# Vacancy-limited tracer diffusion: the nine-site cell

## Model and conventions

- Model of the c(2×2) Br layer on Cu(100): Br occupies a square lattice of adlayer sites with spacing $a$. Coverage $\theta$ is the filled fraction of these sites, so the perfect c(2×2) layer has $\theta=1$.
- An adatom hops to an empty nearest-neighbour site at rate $k$ per direction. Double occupancy is forbidden; there is no other interaction.
- $G=4k$ is the total hop rate of a lone adatom. The tracer coefficient is $D=\lim_{t\to\infty}\langle R^2\rangle/4t$ for one tagged adatom.

**General statement.** For randomly placed vacancies, as $\theta\to1$,

$$D\to\frac{Ga^2}{4}\,(1-\theta)\,f_\infty,\qquad f_\infty=\frac{1}{\pi-1}=0.467.$$

The factor $f_\infty$ multiplies the uncorrelated value $(Ga^2/4)(1-\theta)$.

## Smallest $L\times L$ cell

Take an $L\times L$ periodic cell, with integer $L$ and sides along the lattice axes, with one vacancy, and follow the tracer's unwrapped displacement.

- $L=2$: the left and right neighbours of the tracer are the same site. The next jump along $x$ goes either way with equal odds, so the mean cosine between successive jumps is zero.
- $L=3$: the four neighbours are distinct. Among these $L\times L$ cells it is the smallest that shows the return effect, a jump back being likelier than a jump forward: 8 adatoms, 1 vacancy.

Put the tracer at the origin and let $\mathbf r$ be the vacancy position relative to it, in units of $a$. The vacancy steps to each neighbouring site with probability 1/4; a step onto the tracer is an exchange, and the tracer then jumps to the old vacancy position.

## Where does the next jump go?

Let $h(\mathbf r)$ be the mean $x$-component of the tracer's next jump direction, given a vacancy at $\mathbf r$. Reflection makes $h$ odd in $x$. Two unknowns remain:

$$u=h(1,0),\qquad v=h(1,\pm1).$$

From $(1,0)$ the vacancy exchanges (value $+1$), wraps round to $(-1,0)$ (value $-u$), or reaches one of two corners (value $v$ each). From $(1,1)$ it reaches sites with values $0,\,-v,\,u,\,v$. Hence

$$4u=1-u+2v,\qquad 4v=u\quad\Rightarrow\quad u=\frac29,\quad v=\frac1{18}.$$

After a jump along $+x$ the vacancy is at $(-1,0)$. The mean cosine between successive jumps is therefore $c=-u=-2/9$.

**Return probability.** Let $\alpha$ be the probability that the next jump is along the $x$ axis, starting from $(\pm1,0)$. Exchange of $x$ and $y$ gives 1/2 at the corners, so

$$4\alpha=1+\alpha+2\cdot\tfrac12\quad\Rightarrow\quad\alpha=\frac23.$$

With $p_{\rm back}+p_{\rm fwd}=2/3$ and $p_{\rm back}-p_{\rm fwd}=2/9$:

| Next jump | Probability |
|---|---|
| back into the same vacancy | 4/9 |
| forward | 2/9 |
| each side | 1/6 |

Independent jumps, with all directions equally likely, would give 1/4 for each direction.

## Diffusion coefficient of the cell

The direction of each jump fixes the vacancy position after it, so the directions form a Markov chain with $\langle\mathbf e_i\cdot\mathbf e_{i+m}\rangle=c^m$. As the number of jumps $n$ grows,

$$\frac{\langle R^2\rangle}{na^2}\to f_3=1+2\sum_{m=1}^{\infty}c^m=\frac{1+c}{1-c}=\frac{7}{11}=0.636.$$

Hop rates are symmetric, so the vacancy is uniformly distributed over the 8 sites other than the tracer's. Four of them adjoin the tracer, each with exchange rate $k$. The tracer's jump rate is $4k/8=G/8$, and

$$\boxed{D_3=\frac{Ga^2}{4}\cdot\frac18\cdot\frac7{11}=\frac{7}{88}\,\frac{Ga^2}{4}}$$

**Check in continuous time.** Weight each tracer jump along $\pm x$ by $e^{\pm i\varphi}$ in the $8\times8$ rate matrix for $\mathbf r$. The slowest decay rate is $\lambda=D_3\varphi^2/a^2$ at lowest order in $\varphi$. Diagonalisation at $\varphi=0.01$ gives $\lambda/(k\varphi^2)=0.0795$, against $7/88=0.0795$.

## From nine sites to the full lattice

For $L\ge3$ set $h(\mathbf 0)=0$, which oddness permits. Then at every site

$$4h(\mathbf r)-\sum_{\mathbf e}h(\mathbf r+\mathbf e)=\delta_{\mathbf r,\hat x}-\delta_{\mathbf r,-\hat x}.$$

A discrete Fourier transform, with $q_x,q_y\in\{0,2\pi/L,\dots,2\pi(L-1)/L\}$, gives

$$h_L\equiv h(\hat x)=\frac1{L^2}\sum_{\mathbf q\ne0}\frac{\sin^2q_x}{2-\cos q_x-\cos q_y},\qquad f_L=\frac{1-h_L}{1+h_L}.$$

The jump rate is $G/(L^2-1)$, so

$$D_L=\frac{Ga^2}{4}\,\frac{f_L}{L^2-1}.$$

As $L\to\infty$ the sum becomes an integral with a bounded integrand. The $q_y$ integral follows from

$$\frac1{2\pi}\int_{-\pi}^{\pi}\frac{dq_y}{b-\cos q_y}=\frac1{\sqrt{b^2-1}},\qquad b=2-\cos q_x>1.$$

With $s=\cos q_x$, then $1+s=4\sin^2t$:

$$h_\infty=\frac1\pi\int_{-1}^{1}\sqrt{\frac{1+s}{3-s}}\,ds=\frac8\pi\int_0^{\pi/4}\sin^2t\,dt=1-\frac2\pi.$$

Therefore

$$f_\infty=\frac{2/\pi}{2-2/\pi}=\frac1{\pi-1}.$$

Since $1-\theta=1/L^2$ in the cell, $D_L/(1-\theta)\to(Ga^2/4)/(\pi-1)$. For randomly placed vacancies the same limit follows under the premise that, as $\theta\to1$, jumps caused by different vacancies are uncorrelated.

The tracer coefficient $D$, in units of $Ga^2/4$, is plotted against the vacancy fraction $1-\theta$ for the one-vacancy cells with $L=3,4,6,12$ (points) and for the limiting formula (line). The cell values lie above the line and approach it as the cell grows.

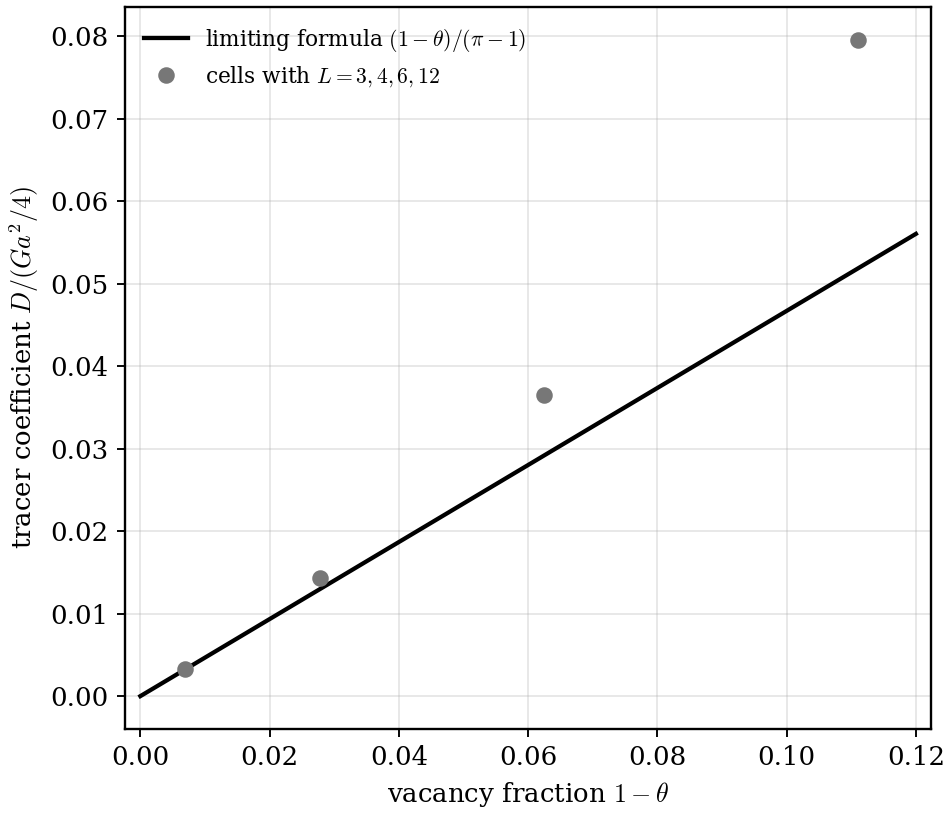

| $L$ | $1-\theta$ | $h_L$ | $f_L$ |
|---|---|---|---|
| 3 | 1/9 | 0.222 | 0.636 |
| 4 | 1/16 | 0.292 | 0.548 |
| 6 | 1/36 | 0.334 | 0.499 |
| 12 | 1/144 | 0.356 | 0.475 |
| $\infty$ | 0 | 0.363 | 0.467 |

For $L=4$ the closed forms are $h_4=7/24$ and $f_4=17/31$.

In the nine-site cell one hop round the boundary takes the vacancy from behind the tracer to in front of it. On the infinite lattice the shortest such path avoiding the tracer has four hops.

## Numbers

Assumed model parameters: $a=0.36$ nm and $G=1000$ s⁻¹. The coefficients below belong to this model.

| Case | $D$ (nm² s⁻¹) |
|---|---|
| lone adatom, $Ga^2/4$ | 32.4 |
| nine-site cell, correlations dropped | 4.05 |
| nine-site cell, solved in full | 2.58 |
| limiting formula evaluated at $1-\theta=1/9$ | 1.68 |
| limiting formula at $1-\theta=0.01$ | 0.151 |

At $1-\theta=1/9$ the cell result exceeds the limiting formula $D_{\rm lim}$ by the factor

$$\frac{D_3}{D_{\rm lim}}=\frac98\cdot\frac{f_3}{f_\infty}=1.53.$$

The first factor comes from excluding the tracer's own site from the vacancy's positions, the second from the finite periodic cell. Both tend to 1 when the cell grows. The nine-site cell thus gives the return effect in closed form, $f_3=7/11$, and the same construction on growing cells gives $1/(\pi-1)$.